Appendix A. Leakage enhancement by Gaussian thickness fluctuations: limits and scaling

A.1 Model and dimensionless groups

A gate oxide lies between two equipotential electrodes. Its thickness at the lateral position r is t(r) = t₀ + δ(r), where δ is a stationary Gaussian random field with zero mean, standard deviation σ and correlation

⟨δ(r)δ(r′)⟩ = σ² c(d),   c(d) = exp(−d²/ξ²),   d = |r − r′|.   (A1)

Angle brackets denote the ensemble average, and ξ is the correlation length. Electrons of isotropic mass m tunnel at a single energy, which lies a height U below the top of a barrier that is rectangular at zero bias. Their amplitude decays at the rate κ = √(2mU)/ħ. The local model, which expresses the premise of slow lateral variation, gives each patch the current density of a flat film of the same thickness,

j(t) = j₀ exp(−2κt),   (A2)

with j₀ and κ independent of t. The enhancement factor is F = ⟨j⟩/j(t₀). The gate is a square of side L and area A = L², the voltage across the oxide is V, and q is the elementary charge.

The prefactor j₀ cancels from F and from the relative scatter of the gate current. These ratios can depend on the eight quantities ħ, m, U, qV, σ, t₀, ξ and L, which are built from the three dimensions of mass, length and time. By Buckingham's theorem there are five independent dimensionless groups, chosen as

s = 2κσ,   u = t₀/σ,   λ = L/ξ,   η = 4t₀/(κξ²),   v = qV/U.   (A3)

By (A2), s is the standard deviation of ln j. The group u is the distance from the mean thickness to zero in standard deviations, λ is the gate side in correlation lengths, and v is the fractional drop of the barrier across the film. Section A.5 shows that η measures the lateral spreading of the tunnelling wave.

The numbers refer to a model of an SiO₂ gate film with t₀ = 1.5 nm and roughness σ = 0.1 nm, roughness meaning the standard deviation of the thickness. The barrier height U = 3 eV, the mass m of 0.5 free-electron masses, the correlation length ξ = 3 nm, the gate side L = 20 nm and the voltage V = 1 V are assumed. All numerical results therefore belong to this model, called the reference film. It has κ = 6.27 nm⁻¹ and

s = 1.25,   u = 15,   λ = 6.67,   η = 0.106,   v = 0.333.

Section A.2 treats the local model for v → 0, with the Gaussian extended over all real thicknesses. Sections A.3 to A.6 each start from that case and examine one further group, so the numbers in Sections A.2 to A.5 are those of the zero-bias barrier.

A.2 Roughness amplitude

The variable x = δ/σ has the density φ(x) = exp(−x²/2)/√(2π). Let Q(x) be the integral of φ from x to infinity, so that Q(−x) = 1 − Q(x). Repeated integration by parts gives, for x ≫ 1,

Q(x) = [φ(x)/x] [1 − 1/x² + O(x⁻⁴)].   (A4)

The local current is j(t₀) exp(−sx). Completing the square gives

exp(−sx) φ(x) = exp(s²/2) φ(x + s),   (A5)

and integration over x yields the enhancement of the local Gaussian model,

F₀ = exp(s²/2) = exp(2κ²σ²).   (A6)

The mean current is that of a flat film thinned by Δ:

⟨j⟩ = j(t₀ − Δ),   Δ = κσ².   (A7)

Since ln F₀ = 4mUσ²/ħ², the logarithm of the enhancement is linear in the mass, in the barrier height and in the thickness variance. It contains neither t₀ nor ξ nor L. At fixed σ, roughness thus multiplies the prefactor j₀ and leaves the slope of ln⟨j⟩ against t₀ at −2κ.

Equation (A5) also locates the current. Weighted by current, the thickness distribution is a Gaussian of unchanged width centred at x = −s, that is, at t₀ − 2κσ². Its centre is displaced by twice the equivalent thinning. Half of the current passes through the patches with x < −s, which occupy the area fraction f = Q(s).

For s ≪ 1 the expansions are

F₀ = 1 + s²/2 + s⁴/8 + O(s⁶),   f = 1/2 − s/√(2π) + O(s³).   (A8)

The enhancement has no linear term, because the first-order gain on thin patches cancels the first-order loss on thick ones. The current is spread almost evenly over the gate.

For s ≫ 1, equation (A6) keeps its form, and (A4) gives f = [φ(s)/s] [1 − 1/s² + …]. Because φ(s) = 1/(√(2π) F₀), the area that carries half of the current shrinks as 1/(sF₀). The enhancement then comes from a small set of thin patches.

We place the crossover at s = 1, where a fluctuation of one standard deviation changes ln j by one. The corresponding roughness is

σₛ = 1/(2κ) = 0.0797 nm.   (A9)

The reference film lies above this crossover. It has F₀ = 2.20 and Δ = 0.0627 nm. The series (A8) gives 1.79 when stopped at s², and 2.10 when stopped at s⁴. The current-weighted thickness is centred at 1.37 nm, and half of the current flows through 10.5 percent of the area.

The thickness is the difference of two interface heights. If these are jointly Gaussian with standard deviations h₁ and h₂ and correlation coefficient ρ, then σ² = h₁² + h₂² − 2ρh₁h₂. Two independent interfaces, each with a height deviation of 0.1 nm, double the variance of the reference film and square its enhancement to 4.83. Two interfaces with h₁ = h₂ and ρ = 1 give σ = 0 and F₀ = 1 in the local model.

A.3 Mean thickness

The centre t₀ − 2κσ² of the current-weighted distribution reaches zero at s = u. To exclude negative thicknesses, cut the Gaussian at t = 0, renormalise it, and keep (A2) down to the cut. The symbols t₀ and σ then denote the parameters of the uncut Gaussian. Integrating (A5) over x > −u and dividing by the retained probability Q(−u) gives

F₊ = exp(s²/2) Q(s − u)/Q(−u).   (A10)

For a thick film, u − s ≫ 1, the relative deficit follows from Q(−x) = 1 − Q(x) and the leading term of (A4):

1 − F₊/F₀ = [Q(u − s) − Q(u)]/[1 − Q(u)] ≈ φ(u − s)/(u − s) − φ(u)/u.   (A11)

The correction to (A6) thus falls off as a Gaussian in u − s. The reference film has u − s = 13.7 and a deficit of 2.7 × 10⁻⁴³.

In the opposite regime, s − u ≫ 1, apply (A4) to Q(s − u). The exponents combine as s²/2 − (s − u)²/2 = su − u²/2. Since su = 2κt₀, the factor exp(su) cancels the attenuation contained in j(t₀), and

⟨j⟩ = j₀ φ(u)/[(s − u) Q(−u)] × [1 − 1/(s − u)² + …].   (A12)

If also s ≫ u, this reduces to j₀P(0)/(2κ), where P(0) = φ(u)/[σQ(−u)] is the probability density of the thickness at the cut. The mean current is then set by patches thinner than about 1/(2κ), and it depends on κ as an inverse power instead of an exponential.

The crossover s = u lies at

σᵤ = √(t₀/(2κ)) = 0.346 nm.   (A13)

There s = u = √(2κt₀) = 4.34, and (A10) gives F₊/F₀ = 1/[2Q(−u)] = 0.500.

The same crossover appears when the roughness is scaled in proportion to the thickness. At fixed u, equation (A6) gives

d ln⟨j⟩/dt₀ = −2κ(1 − s/u).   (A14)

The slope is reduced in magnitude by the fraction s/u, which is 0.0837 for the reference film, and it would change sign at s = u. In the cut distribution every patch has a positive thickness that grows with t₀, so the mean current keeps falling. The sign change in (A14) is therefore produced by the negative thicknesses of the uncut Gaussian.

Table A1. Dependence on roughness at t₀ = 1.5 nm and κ = 6.27 nm⁻¹.

σ (nm) | s | F₀ | Δ (nm) | f | F₊/F₀
0.05 | 0.627 | 1.22 | 0.0157 | 0.265 | 1.000
0.1 | 1.25 | 2.20 | 0.0627 | 0.105 | 1.000
0.15 | 1.88 | 5.88 | 0.141 | 0.0299 | 1.000
0.2 | 2.51 | 23.3 | 0.251 | 0.00604 | 1.000
0.3 | 3.76 | 1200 | 0.565 | 8.34 × 10⁻⁵ | 0.892
0.4 | 5.02 | 2.96 × 10⁵ | 1.00 | 2.59 × 10⁻⁷ | 0.102

A.4 Gate size

The gate current I is the integral of j over the area. Its ensemble mean is AF₀j(t₀) for any L, so the gate size enters through the scatter from gate to gate. We measure this by the relative variance R = ⟨I²⟩/⟨I⟩² − 1. Replacing s by 2s in (A5) shows that j² is weighted around x = −2s. Use of the uncut Gaussian for second moments thus carries the premise u − 2s ≫ 1, and the reference film has u − 2s = 12.5.

The sum δ(r) + δ(r′) is Gaussian with variance 2σ²(1 + c). The average that led to (A6) then gives ⟨j(r)j(r′)⟩ = ⟨j⟩² exp(s²c), and hence

R = A⁻² ∬ {exp[s²c(d)] − 1} d²r d²r′.   (A15)

Expand the exponential in powers of s². Each power cⁿ = exp(−nd²/ξ²) factorises along the two sides of the square, so that, with the sum over n ≥ 1,

R = Σ (s²ⁿ/n!) [g(λ√n)]²,   (A16)

g(w) = 2∫₀¹ (1 − y) exp(−w²y²) dy = √π erf(w)/w − [1 − exp(−w²)]/w².

For a small gate, insert g(w) = 1 − w²/6 + O(w⁴) and sum over n:

R = exp(s²) − 1 − (s²λ²/3) exp(s²) + O(λ⁴).   (A17)

As λ → 0, each gate has a single thickness and its current is log-normal. The median current is then Aj(t₀), without enhancement. A gate exceeds the ensemble mean if x < −s/2, which has the probability Q(s/2). For the reference roughness this is 26.5 percent of the gates, and the relative standard deviation is √R = 1.96.

For a large gate, g(w) = √π/w − 1/w² up to terms that contain the factor exp(−w²) or erfc(w). Define W(p, y) = Σ yⁿ/(nᵖ n!), again summed over n ≥ 1. Then

R = πW(1, s²)/λ² − 2√π W(3/2, s²)/λ³ + O(λ⁻⁴).   (A18)

The leading term falls as the inverse area. Relative to the leading term, the correction scales as 1/λ, that is, as the ratio of perimeter to area. The leading terms of (A17) and (A18) meet at λ = λₓ, where

λₓ² = πW(1, s²)/[exp(s²) − 1].   (A19)

For small s, W(1, s²) = s² + s⁴/4 + …, and λₓ² = π(1 − s²/4 + …). For large s, write W(1, y) as the integral of [exp(z) − 1]/z from 0 to y. Integration by parts at the upper end gives W(1, y) = [exp(y)/y] [1 + 1/y + …], and so λₓ² = (π/s²)(1 + 1/s² + …). The lateral scale over which the current is correlated thus shrinks from about ξ for weak roughness to about ξ/s for strong roughness. The reference film has λₓ = 1.43, or a gate side of 4.29 nm.

A second scale gives a sufficient condition for the current of one gate to represent the ensemble mean. Dropping the factor 1 − y in the integral for g and extending the range to infinity shows that g(w) < √π/w. Therefore

R < A₁/A,   A₁ = πξ²W(1, s²),   (A20)

and an area A ≥ A₁/ε² ensures a relative standard deviation below ε. The area A₁ grows as πξ²s² for small s and as πξ² exp(s²)/s² for large s.

The sum (A16) joins the small-gate limit to the bound (A20), as the plot of √R against the gate side shows for the reference film, with s = 1.25 and ξ = 3 nm held fixed. The scatter levels off towards √(exp(s²) − 1) = 1.96 for small gates and approaches the bound √(A₁/A), which falls as 1/L, for large ones. The two limiting lines cross at L = 4.29 nm, and the full sum lies below both.

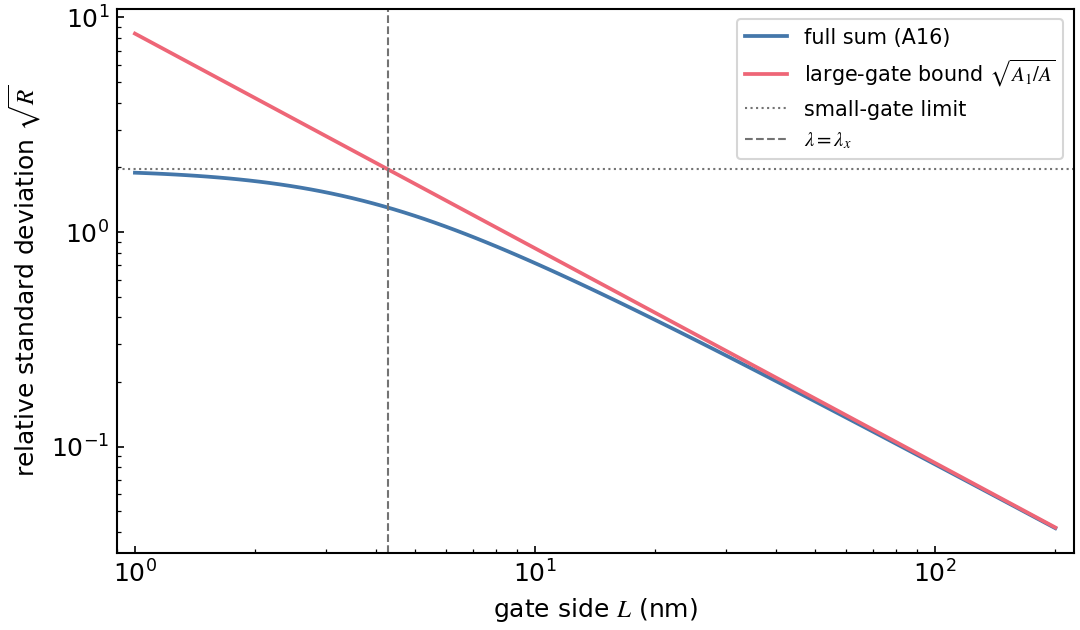

For the reference film A₁ = 70.6 nm². At L = 20 nm the full sum (A16) gives √R = 0.389, compared with 0.420 from the first term of (A18) and 0.388 from both terms. For ε = 0.1, a side of 84.0 nm suffices. At σ = 0.15 nm the same criterion gives 188 nm.

A.5 Correlation length

To quantify slow variation, we replace the local model by a wave model with the following premises. The exit interface is the plane z = t₀, and the entry interface is the surface z = −δ(r). The wave has unit amplitude on the entry interface and is referred to the plane z = 0 by decay along z alone, which gives ψ(r, 0) = exp[−κδ(r)]. From that plane onward it is the decaying solution of ∇²ψ = κ²ψ. The mean current is proportional to ⟨ψ²⟩ on the exit plane.

A lateral Fourier component of wave number k decays at the rate √(κ² + k²), which we replace by κ + k²/(2κ). This requires k ≪ κ for the components of ψ(r, 0). Their wave numbers are of order 1/ξ and κσ/ξ, so the premises are κξ ≫ 1 and σ ≪ ξ. The reference film has κξ = 18.8 and σ/ξ = 0.0333.

Across the film, the power in each component is multiplied by exp(−2κt₀) exp(−k²ℓ²/4), where

ℓ = 2√(t₀/κ),   η = ℓ²/ξ².   (A21)

The factor exp(−k²ℓ²/4) is the two-dimensional Fourier transform of exp(−d²/ℓ²)/(πℓ²). By the Wiener–Khinchin theorem, the enhancement is therefore the autocorrelation of ψ(r, 0) averaged over the separation d with this weight. With a = κ²σ² = s²/4, the Gaussian average gives the autocorrelation as exp[a(1 + c)]. Substituting y = d²/ℓ² and expanding in a, we obtain

F(η) = exp(a) ∫ exp[−y + a exp(−ηy)] dy = exp(a) Σ aⁿ/[n!(1 + nη)],   (A22)

where y runs from 0 to infinity and the sum is over n ≥ 0.

For long correlation lengths, expand 1/(1 + nη) in powers of η. The sums are moments of a Poisson distribution with mean a, and

F(η) = F₀ [1 − aη + a(1 + a)η² + O(η³)].   (A23)

The local result (A6) is recovered at η = 0. The leading relative correction is −aη = −4κt₀σ²/ξ².

For short correlation lengths, η ≫ 1, separate the term n = 0 and expand the others in 1/η:

F(η) = exp(a) [1 + W(1, a)/η + O(η⁻²)].   (A24)

The limit exp(κ²σ²) is the square root of F₀. Here the wave averages its amplitude over many correlation areas before the square is taken, whereas the local model squares first. The equivalent thinning is halved to κσ²/2. This regime is compatible with κξ ≫ 1 if κℓ = 2√(κt₀) ≫ 1, and the reference film has κℓ = 6.14.

Every term with n ≥ 1 in (A22) decreases with η. Within the wave model, the enhancement therefore lies between √F₀ and F₀. For weak roughness, F(η) − 1 = a[1 + 1/(1 + η)] + O(a²), which is halfway between its limits at η = 1. For general a, the second correction in (A23) equals the first in magnitude at (1 + a)η = 1. This defines the crossover length

ξₓ = ℓ√(1 + κ²σ²),   (A25)

and within the wave model slow variation means ξ ≫ ξₓ.

The reference film has ℓ = 0.978 nm and ξₓ = 1.15 nm. At ξ = 3 nm, equation (A22) gives F = 2.12, which is 3.7 percent below F₀. The first correction in (A23) alone gives 2.11, and the lower limit √F₀ is 1.48.

A.6 Bias

Return to the local model, and let the field be uniform across each patch. Because the electrodes are equipotentials, all patches have the same V, and the barrier at depth z is U(1 − vz/t). We take the WKB exponent for the transmission and keep j₀ independent of t. With y = z/t, the exponent becomes 2κt b(v), where b(v) is the integral of √(1 − vy) over the part of 0 < y < 1 in which the radicand is positive:

b(v) = 2[1 − (1 − v)^(3/2)]/(3v) for v ≤ 1,   b(v) = 2/(3v) for v ≥ 1.   (A26)

The exponent remains linear in the thickness, although the decay rate varies with depth. The results of Section A.2 therefore hold with κ replaced by κb:

ln F = s²b²/2,   Δ = κbσ².   (A27)

At low bias, b = 1 − v/4 − v²/24 + O(v³), and

ln F = (s²/2) [1 − v/2 − v²/48 + O(v³)].   (A28)

At high bias, v ≥ 1, the barrier is triangular (the Fowler–Nordheim regime), and ln F = 2s²/(9v²). When also v ≫ s, the enhancement approaches unity as F = 1 + 2s²/(9v²) + O(s⁴/v⁴). The crossover from direct tunnelling lies at v = 1, where both branches give b = 2/3 and ln F has fallen to 4/9 of its zero-bias value.

Since b decreases with v, bias lowers the effective roughness parameter sb and, for s < u, moves the film away from the cutoff crossover sb = u. For the reference film at V = 1 V, b = 0.911, F = 1.92 and Δ = 0.0572 nm. The model passes through sb = 1 at V = 2.09 V, still within direct tunnelling, and reaches F = 1.42 at v = 1.

A.7 Ordering of the crossovers

Table A2. Crossovers for the reference film, with one parameter varied at a time.

Change of regime | Condition | Crossover | Reference film
Even to concentrated current | s = 1 | σ = 0.0797 nm | 0.1 nm
Gaussian law to cutoff law | s = u | σ = 0.346 nm | 0.1 nm
Uniform gate to inverse-area variance | λ = λₓ | L = 4.29 nm | 20 nm
Variance bound falls below one | A = A₁ | L = 8.40 nm | 20 nm
Amplitude averaging to local current | (1 + a)η = 1 | ξ = 1.15 nm | 3 nm
Direct to Fowler–Nordheim tunnelling | v = 1 | V = 3 V | 1 V

The lengths σₛ, σᵤ and ℓ are tied together by the opacity 2κt₀ of the flat barrier:

σᵤ/σₛ = √(2κt₀),   ℓ = 2√2 σᵤ.   (A29)

The first crossover scales as 1/√(mU) and is independent of the thickness, while σᵤ and ℓ scale as √t₀ (mU)^(−1/4). The window σₛ < σ < σᵤ, in which the current is concentrated on thin patches but is centred at a positive thickness, widens as the square root of the opacity. For the reference barrier the opacity is 18.8, and the window spans a factor of 4.34 in roughness.

The factor exp(2κ²σ²) and the thinning κσ² thus describe the ensemble mean of the local model under the premises of Gaussian thickness statistics, an exponent linear in thickness with a constant prefactor, v → 0 and u − s ≫ 1. In the wave model of Section A.5, with its flat exit interface, they are recovered for ξ ≫ ξₓ. By (A20), the gate current of the local model has a small relative scatter about its ensemble mean when, in addition, u − 2s ≫ 1 and A ≫ A₁. The reference film lies inside the roughness window and has ξ > ξₓ and A > A₁. Its local zero-bias enhancement of 2.20 becomes 2.12 when lateral spreading is included, or 1.92 when the assumed bias is applied, and its local zero-bias gate current has a relative standard deviation of 39 percent.